A three-site ring with two electrons and a magnetic phase on one bond serves as a model system. Its polarizability along the line from site 1 to site 3 comes from a Bethe–Salpeter calculation with static screening and no damping. With one occupied and two empty orbitals, this calculation yields two singlet excitations, the modes in the figure. The unit contains $d_{13}$, the distance between sites 1 and 3. A negative value means that the induced dipole oscillates in antiphase with the field.

You want to hide the ring together with a spacer: their summed dipole along this line should vanish. The spacer contributes a constant $+2$ in the units of the figure, and coupling between ring and spacer is neglected. Your light source drifts by up to $\pm0.1$ eV, and the summed polarizability must stay within $\pm0.2$ throughout.

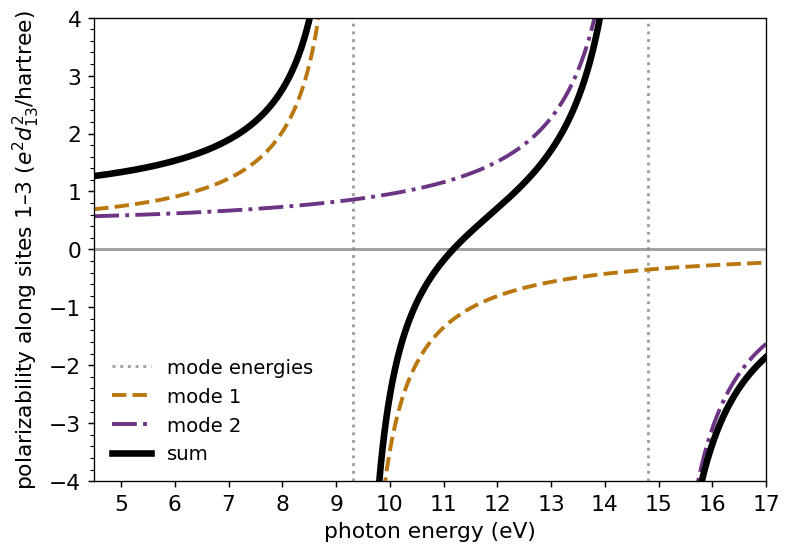

**To which photon energy do you set the source?**

- **A.** 7.2 eV
- **B.** 10.1 eV
- **C.** 11.2 eV
- **D.** 16.8 eV

**Answer: D.**

The ring has to supply $-2$, so draw a horizontal line at that height and look for the black curve. It meets the line twice, once above each mode energy. The drift decides between the two crossings. On the right-hand branch, a shift of 0.1 eV changes the black curve by only about 0.1, which keeps the sum inside the tolerance.

The gentler slope has two causes, and the coloured curves separate them. Each mode contributes

$$\alpha_k(\omega)=\frac{C_k}{\omega_k^2-\omega^2},\qquad \frac{d\alpha_k}{d\omega}=\frac{2\omega\,\alpha_k^2}{C_k},$$

where $\omega$ is the photon energy, $\omega_k$ the mode energy and $C_k$ a constant that measures the mode's strength.

*Strength.* For a given $\alpha_k$, a larger $C_k$ means a smaller slope. Read both coloured curves at 12 eV, about $-0.8$ and $+1.5$. With mode energies of 9.3 and 14.8 eV, in the figure's units times eV²,

$$C_1\approx-0.8\,(9.3^2-12^2)\approx46,\qquad C_2\approx1.5\,(14.8^2-12^2)\approx113.$$

Mode 2 is stronger by a factor of about 2.5.

*Background.* The slope also grows as the square of what the resonant mode must deliver. At D, the orange curve is already slightly negative and helps, so mode 2 can deliver a little less than 2 in magnitude. At B, check the sign and height of the purple curve: mode 1 must first cancel that contribution and then still provide the full $-2$. This forces the working point closer to the mode 1 resonance, where the curve is steep.

**Why the others fail**

- **A.** The ring's polarizability has the right magnitude but the wrong sign. Below both resonances, both modes follow the field, so the ring adds to the spacer and the total is about $+4$.
- **B.** The cancellation is good at the set point, but it doesn't survive the drift. Follow the black curve from 10.0 to 10.2 eV: it climbs from about $-2.5$ to $-1.7$, so the sum leaves the permitted band on both sides.
- **C.** This is where the two modes cancel each other, which hides the ring alone. The spacer's $+2$ remains in full. This would be the setting for a ring without a spacer.

The choice also holds up if a little damping is added. Replacing $\omega$ by $\omega+i\eta$, with the same small $\eta$ for both modes, gives the ring an out-of-phase response of about $\eta\,d\alpha/d\omega$, where $\alpha$ is the summed polarizability of the ring. The spacer's real $+2$ can't cancel this part. The slope that sets the tolerance to drift therefore also sets the residue left by damping, and D is the better of the two crossings on both counts.